# Reading the spin–orbit ratio of a ²Π radical from its Landé factors

A magnetic field splits a rotational level by an amount that depends on how the electron spin is coupled to the molecule. Here that splitting is inverted: from line frequencies we infer the spin–orbit constant $A$ and the rotational constant $B_r$ of a model radical of the NO kind, in a ²Π state. The results belong to the model, not to the real molecule.

## Data

The values below are made for this exercise and rounded as data are. The $\pm$ entries are independent standard uncertainties. The field $B$ = 100 mT is taken as exact.

| Quantity | Value |
|---|---|
| Zeeman frequency $\nu_{3/2}$, level $J=3/2$ | 1086.6 ± 0.1 MHz |
| Zeeman frequency $\nu_{5/2}$, level $J=5/2$ | 441.8 ± 0.1 MHz |
| Zero-field interval $D$ from $J=3/2$ to $J=5/2$ | 253.67 ± 0.01 GHz |

Both levels are assigned to the upper of the two levels that the ²Π state has for each of these $J$. Each Zeeman line is the transition between $M=-1/2$ and $M=+1/2$.

**Task.** Find $Y=A/B_r$ from $\nu_{3/2}$, then $B_r$ and $A$ from $D$. Keep $\nu_{5/2}$ back as a test.

## Conventions and the two limits

The Zeeman operator is $H_Z=\mu_B\,\mathbf B\cdot(\mathbf L+g_s\mathbf S)$, with angular momenta in units of $\hbar$ and an assumed $g_s$ = 2.0023. Nuclear spin, rotational magnetic moments, Λ-doubling and mixing with other electronic states are left out. To first order in the field

$$\Delta E=g_J\,\mu_B B M,\qquad g_J=\frac{\langle(\mathbf L+g_s\mathbf S)\cdot\mathbf J\rangle}{J(J+1)},$$

where the second relation is the projection theorem.

**Case (a).** $\Lambda$, $\Sigma$ and $\Omega=\Lambda+\Sigma$ are definite. Along the molecular axis $\mathbf n$ the vector $\mathbf L+g_s\mathbf S$ averages to $(\Lambda+g_s\Sigma)\mathbf n$, and $\mathbf n\cdot\mathbf J=\Omega$. Hence

$$g_J^{(a)}=\frac{\Omega(\Lambda+g_s\Sigma)}{J(J+1)}.$$

**Case (b).** $\Lambda$, $N$, $S$ and $J$ are definite, with $\mathbf J=\mathbf N+\mathbf S$. Now $\mathbf L$ averages to $\Lambda\mathbf n$, and $\mathbf n\cdot\mathbf N=\Lambda$ turns this into $\Lambda^2\mathbf N/[N(N+1)]$. Squaring $\mathbf J-\mathbf S$ and $\mathbf J-\mathbf N$ gives $\mathbf N\cdot\mathbf J$ and $\mathbf S\cdot\mathbf J$, so

$$g_J^{(b)}=g_s\frac{J(J+1)+S(S+1)-N(N+1)}{2J(J+1)}+\Lambda^2\frac{J(J+1)+N(N+1)-S(S+1)}{2N(N+1)J(J+1)}.$$

For $\Lambda=0$ the second term is zero, also at $N=0$.

A half-turn about an axis perpendicular to the field reverses both $B$ and $M$. The energy difference between $M=+1/2$ and $M=-1/2$ is therefore odd in $B$ and has no quadratic term. With cubic and higher terms dropped, $|g_J|=h\nu/(\mu_B B)$:

| Level | $\lvert g_J\rvert$ from data | Case (a), $\Omega=3/2$ | Case (b), $N=J+1/2$ |
|---|---|---|---|
| $J=3/2$ | 0.77635 | 0.80046 | -0.20046 |
| $J=5/2$ | 0.31566 | 0.34305 | -0.19080 |

The data lie nearer to case (a), but differ from it by more than 100 standard uncertainties at each level. That difference carries the information on $Y$.

## The model between the limits

Take $H/h=B_r\mathbf N^2+A\Lambda\Sigma$ with $\mathbf N=\mathbf J-\mathbf S$. In the basis $\Omega=3/2,\,1/2$ define

$$s^2=(J-\tfrac12)(J+\tfrac32),\qquad d=\tfrac12(Y-2),\qquad W=\sqrt{d^2+s^2}.$$

Since $\mathbf N^2=J(J+1)+\tfrac34-2\,\mathbf J\cdot\mathbf S$, and $\mathbf J\cdot\mathbf S$ has the off-diagonal element $s/2$,

$$\frac{H}{hB_r}=(J+\tfrac12)^2+\begin{pmatrix}d&-s\\-s&-d\end{pmatrix}.$$

The upper level is at $(J+\tfrac12)^2+W$. In the same basis

$$(\mathbf L+g_s\mathbf S)\cdot\mathbf J=\begin{pmatrix}\tfrac32+\tfrac34g_s&\tfrac12g_ss\\\tfrac12g_ss&\tfrac12-\tfrac14g_s\end{pmatrix}.$$

In the upper state the difference of the two populations is $d/W$, and twice the product of the amplitudes is $-s/W$. This gives

$$g_J=\frac{1}{J(J+1)}\left[1+\frac{g_s}{4}+\frac{(1+g_s)d-g_ss^2}{2W}\right].$$

For $Y\to\infty$ this is the case (a) value with $\Omega=3/2$. For $Y=0$ it is the case (b) value with $N=J+1/2$.

## Solution

**Step 1: the ratio $Y$.** Write $d=W\cos\theta$ and $s=W\sin\theta$ with $0<\theta<\pi$. The two trigonometric terms combine into one:

$$J(J+1)g_J=1+\frac{g_s}{4}+\frac R2\cos(\theta+\varphi),$$

$$R=\sqrt{(1+g_s)^2+g_s^2s^2},\qquad \tan\varphi=\frac{g_ss}{1+g_s},\quad 0<\varphi<\tfrac{\pi}{2}.$$

Therefore

$$\theta=\arccos\!\left[\frac{2J(J+1)g_J-2-g_s/2}{R}\right]-\varphi,\qquad Y=2+2s\cot\theta.$$

At $J=3/2$, where $s^2=3$, a negative $g_J$ of the measured size would need a cosine below $-1$, so $g_J$ is positive. The other branch of the arccosine would put $\theta$ above $\pi$, so the solution is unique for this assignment. The result is $\theta$ = 2.92 degrees and

$Y$ = 69.8.

**Step 2: the constants.** The difference of the upper levels for $J=5/2$ and $J=3/2$ is

$$D=B_rF(Y),\qquad F(Y)=5+W_{5/2}-W_{3/2}.$$

With $F$ = 5.0735, the rotational constant is $B_r$ = 49.999 GHz. Then $A=YB_r$ = 3491 GHz.

## How the errors carry through

Differentiating the relations of Step 1 with respect to $\theta$ and dividing gives

$$\frac{dY}{dg_J}=\frac{4sJ(J+1)}{R\,\sin^2\theta\,\sin(\theta+\varphi)},\qquad u(Y)=\left|\frac{dY}{dg_J}\right|\frac{h\,u(\nu)}{\mu_BB}.$$

Because $1/\sin^2\theta=1+(Y-2)^2/(4s^2)$, the error in $Y$ grows as $Y^2$ for large $Y$ at fixed error in $g_J$: close to case (a) the Landé factor hardly depends on $Y$. Here $u(Y)$ = 0.20. To first order, a relative error in $g_J$ reappears in $Y$ multiplied by 30.7. A relative error in the field would be multiplied by the same factor.

$B_r$ and $A$ share the error of $Y$, so it must be followed through both factors of $A=YD/F(Y)$:

$$\left[\frac{u(B_r)}{B_r}\right]^2=\left[\frac{u(D)}{D}\right]^2+\left[\frac{F'}{F}u(Y)\right]^2,$$

$$\left[\frac{u(A)}{A}\right]^2=\left[\frac{u(D)}{D}\right]^2+\left[\left(\frac1Y-\frac{F'}{F}\right)u(Y)\right]^2,$$

with $F'=\tfrac14(Y-2)(1/W_{5/2}-1/W_{3/2})$.

| Parameter | Inferred value | Standard uncertainty |
|---|---|---|
| $Y$ | 69.8 | 0.2 |
| $B_r$ / GHz | 49.999 | 0.003 |
| $A$ / GHz | 3491 | 10 |

The assumed $g_s$ also matters. Setting $g_s=2$ would give $Y$ = 71.0, a shift larger than $u(Y)$.

## Test with the line kept back

At the inferred $Y$ the model predicts $\nu_{5/2}$ = 441.67 MHz. The measured value minus this prediction is 0.13 MHz. Its uncertainty includes the error passed on from $\nu_{3/2}$:

$$u=u(\nu)\sqrt{1+\kappa^2},\qquad \kappa=\frac{dg_{5/2}/dY}{dg_{3/2}/dY}.$$

This is 0.15 MHz, so the difference lies within two standard uncertainties. One value of $Y$ accounts for both Zeeman lines at that level.

The plot below shows $g_J$ of the upper level against $Y$ for both values of $J$, with $g_s$ = 2.0023; the horizontal lines mark the measured $|g_J|$ and the vertical line the $Y$ inferred from $\nu_{3/2}$ alone. Both curves rise from their case (b) values at $Y=0$ and flatten towards case (a). On the scale of the plot, each meets its measured value at the vertical line.

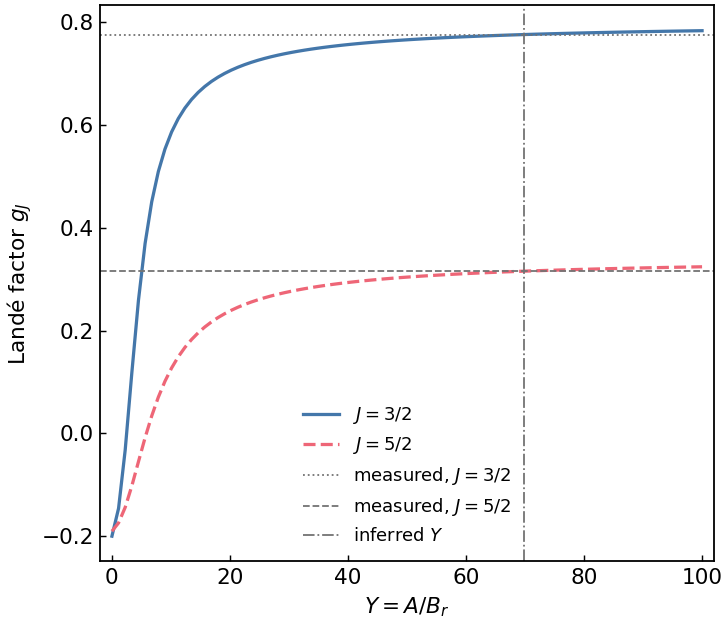

